# Percentile-dependent activation energy of retention

Let the retention time of a resistive memory cell follow an Arrhenius law, and let the activation energy vary from cell to cell as a Gaussian with mean $E_0$ and standard deviation $s_E$. The failure times at one temperature are then lognormal. The time at which a fixed fraction of the cells has failed follows an Arrhenius law of its own, with activation energy

$$E_a(z)=E_0-z\,s_E ,$$

where $z$ is the number of standard deviations by which the chosen percentile lies below the median.

## Premises and conventions

1. A cell held at constant absolute temperature $T$ fails at the time
$$t_f=t_0\exp\!\left(\frac{E}{k_BT}\right),$$
where $E$ belongs to the cell and depends neither on time nor on temperature.
2. The prefactor $t_0$ is the same for all cells and independent of temperature. This premise is relaxed in a later section.
3. Over the population, $E$ is Gaussian with mean $E_0>0$ and standard deviation $s_E>0$.
4. Cells tested at different temperatures come from the same population. Percentiles are those of the population, so sampling error does not enter.

The inverse thermal energy is $\beta=1/(k_BT)$. The standard normal distribution function is

$$\Phi(x)=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{x}e^{-u^2/2}\,du=\tfrac12\,\mathrm{erfc}\!\left(-\frac{x}{\sqrt2}\right).$$

A percentile is labelled by the failed fraction $p$, with $0<p<1$, or equivalently by $z$, through

$$p=\Phi(-z)=\tfrac12\,\mathrm{erfc}\!\left(\frac{z}{\sqrt2}\right).$$

The median has $z=0$, and early failures, $p<1/2$, have $z>0$. The time $t_p(T)$ is the time by which the fraction $p$ has failed at temperature $T$. Its apparent activation energy is the slope of its Arrhenius plot at fixed $p$,

$$E_a(p)=\left(\frac{\partial\ln t_p}{\partial\beta}\right)_p=-k_BT^2\left(\frac{\partial\ln t_p}{\partial T}\right)_p .$$

The two forms agree because $d\beta/dT=-1/(k_BT^2)$. The logarithm of a time is taken relative to a fixed reference time, which drops out of the derivative.

## Distribution of failure times

The logarithm of the failure law is

$$\ln\frac{t_f}{t_0}=\beta E .$$

At fixed temperature this is a linear function of a Gaussian variable, hence itself Gaussian. Its mean is $\beta E_0$ and its standard deviation is

$$\sigma_T=\beta s_E=\frac{s_E}{k_BT}.$$

A variable whose logarithm is Gaussian is lognormal, so $t_f$ is lognormal with log deviation $\sigma_T$.

The distribution function follows directly from the energies. Since $\beta>0$, the condition $t_f\le t$ is equivalent to $E\le k_BT\ln(t/t_0)$. The failed fraction at time $t$ is therefore

$$F(t,T)=\Phi\!\left(\frac{k_BT\ln(t/t_0)-E_0}{s_E}\right).$$

Differentiation with respect to $t$, with $\Phi'(x)=e^{-x^2/2}/\sqrt{2\pi}$ and the inner derivative $k_BT/(s_Et)=1/(\sigma_Tt)$, gives the density

$$f(t,T)=\frac{1}{\sqrt{2\pi}\,\sigma_T\,t}\exp\!\left[-\frac{\left(\ln(t/t_0)-\beta E_0\right)^2}{2\sigma_T^2}\right].$$

Cooling raises $\beta$ and so widens the distribution on a logarithmic time axis. For two temperatures,

$$\frac{\sigma_{T_1}}{\sigma_{T_2}}=\frac{T_2}{T_1}.$$

## Percentiles and their activation energy

The percentile time satisfies $F(t_p,T)=p=\Phi(-z)$. Because $\Phi$ is strictly increasing, the arguments on the two sides must be equal:

$$\frac{k_BT\ln(t_p/t_0)-E_0}{s_E}=-z .$$

Solving for the logarithm gives

$$\ln\frac{t_p}{t_0}=\beta\,(E_0-z\,s_E),$$

or

$$t_p(T)=t_0\exp\!\left(\frac{E_0-z\,s_E}{k_BT}\right).$$

At fixed $p$ the number $z$ is fixed, and $t_0$, $E_0$ and $s_E$ do not depend on temperature. The derivative with respect to $\beta$ is therefore

$$E_a(z)=E_0-z\,s_E .$$

It is independent of temperature. Two temperatures consequently suffice to obtain it:

$$E_a(z)=\frac{\ln t_p(T_1)-\ln t_p(T_2)}{1/(k_BT_1)-1/(k_BT_2)} .$$

With more temperatures, the points $(\beta,\ln t_p)$ lie on one straight line. A least-squares line with positive weights reaches zero residual on that line and returns the same slope.

The result has a direct reading. The map from $E$ to $t_f$ is increasing at every temperature, so the order in which cells fail is the order of their energies. The cell at a given percentile of failure time is the cell at the same percentile of energy, whatever the temperature. Its energy is $E_0-z\,s_E$, and this is the slope of its Arrhenius line.

The lines for different percentiles form a fan. Continued to $\beta=0$, each gives $t_p=t_0$, so they share one intercept and differ in slope. The slope is positive when $z<E_0/s_E$.

## Obtaining the spread from a bake

Two percentiles $z_1\ne z_2$, each followed over temperature, give the spread from their slopes:

$$s_E=\frac{E_a(z_1)-E_a(z_2)}{z_2-z_1}.$$

The spread also follows from one temperature. Division of the median time $t_{1/2}=t_0e^{\beta E_0}$ by $t_p$ gives $t_{1/2}/t_p=e^{z\beta s_E}$, and hence, for $z\neq0$,

$$s_E=\frac{k_BT}{z}\ln\frac{t_{1/2}(T)}{t_p(T)} .$$

Under the premises the two values agree. A disagreement between them for population percentiles shows that at least one premise is violated.

## Error from using the median's activation energy

Let $T_b$ be a bake temperature and $T_u<T_b$ the use temperature, with $\beta_b$ and $\beta_u$ the corresponding inverse thermal energies. The correct extrapolation of a percentile is

$$t_p(T_u)=t_p(T_b)\exp\!\left[(E_0-z\,s_E)(\beta_u-\beta_b)\right].$$

Suppose that the slope $E_0$ of the median is used instead. The estimate is

$$t^*=t_p(T_b)\exp\!\left[E_0(\beta_u-\beta_b)\right],$$

and its ratio to the correct time is

$$\frac{t^*}{t_p(T_u)}=\exp\!\left[z\,s_E(\beta_u-\beta_b)\right].$$

For early failures $z>0$, and $\beta_u>\beta_b$, so the ratio exceeds one and the estimate is too long.

The same error arises when the median is extrapolated correctly but the log deviation is kept at its bake value. Insertion of $t_p(T_b)=t_0e^{\beta_b(E_0-zs_E)}$ into the estimate shows this:

$$\ln\frac{t^*}{t_0}=\beta_uE_0-z\,\beta_bs_E=\ln\frac{t_{1/2}(T_u)}{t_0}-z\,\sigma_{T_b}.$$

The fraction that has failed at the time $t^*$ follows by inserting this logarithm into the distribution function at $T_u$:

$$\frac{k_BT_u\ln(t^*/t_0)-E_0}{s_E}=-z\,\frac{\beta_b}{\beta_u}=-z\,\frac{T_u}{T_b}.$$

Hence

$$F(t^*,T_u)=\Phi\!\left(-z\,\frac{T_u}{T_b}\right).$$

The intended fraction was $\Phi(-z)$. The fraction reached depends on the intended percentile and on the ratio of the temperatures, and $t_0$, $E_0$ and $s_E$ have cancelled.

## First failure in an array

Let an array contain $N$ cells with statistically independent energies, all at temperature $T$. It has no failed cell at time $t$ with probability $[1-F(t,T)]^N$. The time by which at least one cell has failed with probability $q$, where $0<q<1$, therefore satisfies

$$1-[1-F(t,T)]^N=q ,$$

so that

$$F(t,T)=p_N=1-(1-q)^{1/N}.$$

This fraction contains no temperature. With $z_N$ defined by $\Phi(-z_N)=p_N$, the time to first failure at fixed $q$ has the apparent activation energy

$$E_a=E_0-z_N\,s_E .$$

A larger array has a smaller $p_N$, hence a larger $z_N$ and a lower activation energy.

## Spread of the prefactor

The constancy of $E_a(z)$ rests on the common prefactor. To see this, let the logarithm of the prefactor also be Gaussian, independent of $E$, with mean $\ln\bar t_0$ and standard deviation $s_0>0$, both independent of temperature. Then $\ln t_f$ is the sum of two independent Gaussian variables. Their means add and their variances add, which gives

$$\ln\frac{t_p}{\bar t_0}=\beta E_0-z\sqrt{s_0^2+\beta^2s_E^2}.$$

The slope at fixed $z$ is now

$$E_a(z,T)=E_0-z\,s_E\,\frac{\beta s_E}{\sqrt{s_0^2+\beta^2s_E^2}} .$$

The last fraction lies between zero and one and tends to one as $s_0\to0$, which restores the earlier result. For $z>0$ the apparent activation energy therefore lies between $E_0-z\,s_E$ and $E_0$.

The second derivative is

$$\frac{\partial^2\ln t_p}{\partial\beta^2}=-\frac{z\,s_0^2s_E^2}{\left(s_0^2+\beta^2s_E^2\right)^{3/2}} .$$

It is negative for $z>0$, so the Arrhenius plot of an early percentile is concave. A concave curve lies below the continuation of any of its chords. A straight line through two bake temperatures, continued to a lower use temperature, then predicts too long a time even when the line belongs to the correct percentile.

## Numerical illustration: a model $\mathrm{HfO_2}$ array

Consider a model $\mathrm{HfO_2}$ resistive memory array of 10⁶ cells, baked at 473, 498 and 523 K and used at 358 K. The model has a common prefactor and independent cell energies. Its parameters are assumed: $t_0$ = 10⁻¹⁰ s, $E_0$ = 1.5 eV and $s_E$ = 0.05 eV. The times below are therefore results of this model.

The quantity sought is the time by which an array contains at least one failed cell with probability $q$ = 0.5. The required cell fraction is

$p_N=1-(1-q)^{1/N}$ = 6.93 × 10⁻⁷.

The condition $\Phi(-z_N)=p_N$ gives $z_N$ = 4.827. The apparent activation energy of the first failure is then

$E_0-z_Ns_E$ = 1.259 eV,

which is 0.241 eV below that of the median. The percentile formula gives the following times.

| Temperature (K) | Log deviation $\sigma_T$ | Median cell time (s) | First-failure time at the chosen $q$ (s) |
|---|---|---|---|
| 523 | 1.11 | 2.85 × 10⁴ | 135 |
| 498 | 1.17 | 1.51 × 10⁵ | 547 |
| 473 | 1.23 | 9.60 × 10⁵ | 2580 |
| 358 | 1.62 | 1.31 × 10¹¹ | 5.23 × 10⁷ |

With a year of 31557600 s, the first-failure time at 358 K is 1.66 years.

Now take the first-failure time at 473 K and extrapolate it with the median's activation energy. The estimate is too long by the factor

$\exp[z_Ns_E(\beta_u-\beta_b)]$ = 6.70,

and becomes 11.1 years. Against a retention target of 10 years, the estimate passes while the correct first-failure time fails.

The failure time is plotted against the inverse thermal energy $\beta$ for the median cell and for the first failure, with $t_0$ = 10⁻¹⁰ s, $E_0$ = 1.5 eV, $s_E$ = 0.05 eV, 10⁶ cells and $q$ = 0.5; $\beta_b$ and $\beta_u$ mark 473 and 358 K. The extrapolation with the median's slope runs parallel to the median line and meets the correct first-failure line at $\beta_b$. Toward $\beta_u$ it rises above the correct line, where the gap is the factor 6.70.

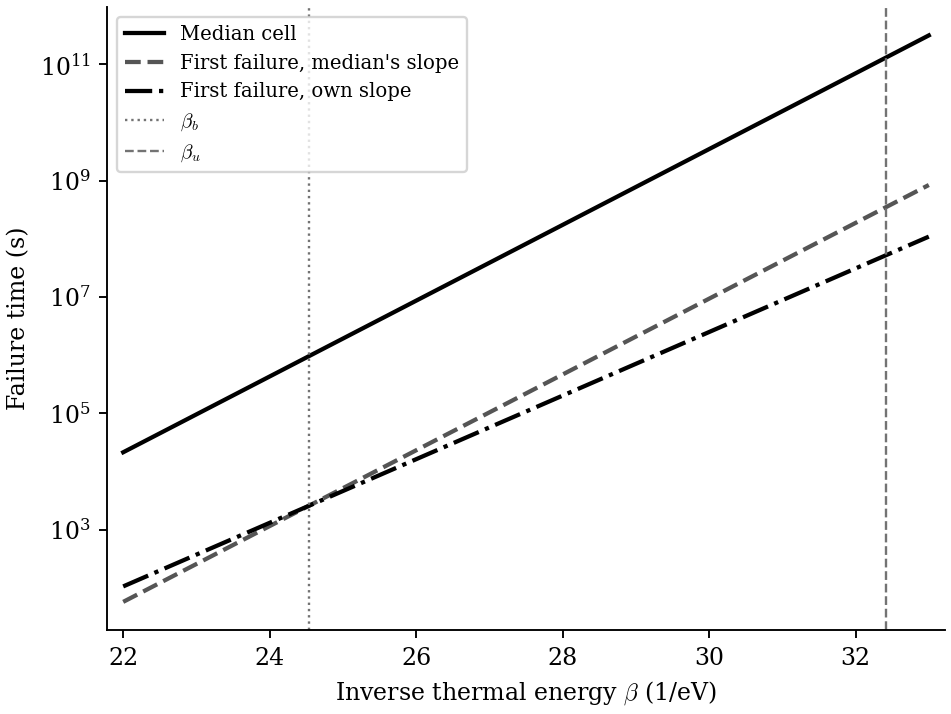

At the estimated time the failed fraction at 358 K is

$\Phi(-z_NT_u/T_b)$ = 1.29 × 10⁻⁴.

Multiplied by the number of cells, this is an expected 129 failed cells per array, whereas the intended fraction $p_N$ corresponds to an expected 0.693. The extrapolation of the first failure in this model thus requires the activation energy 1.259 eV of its own percentile.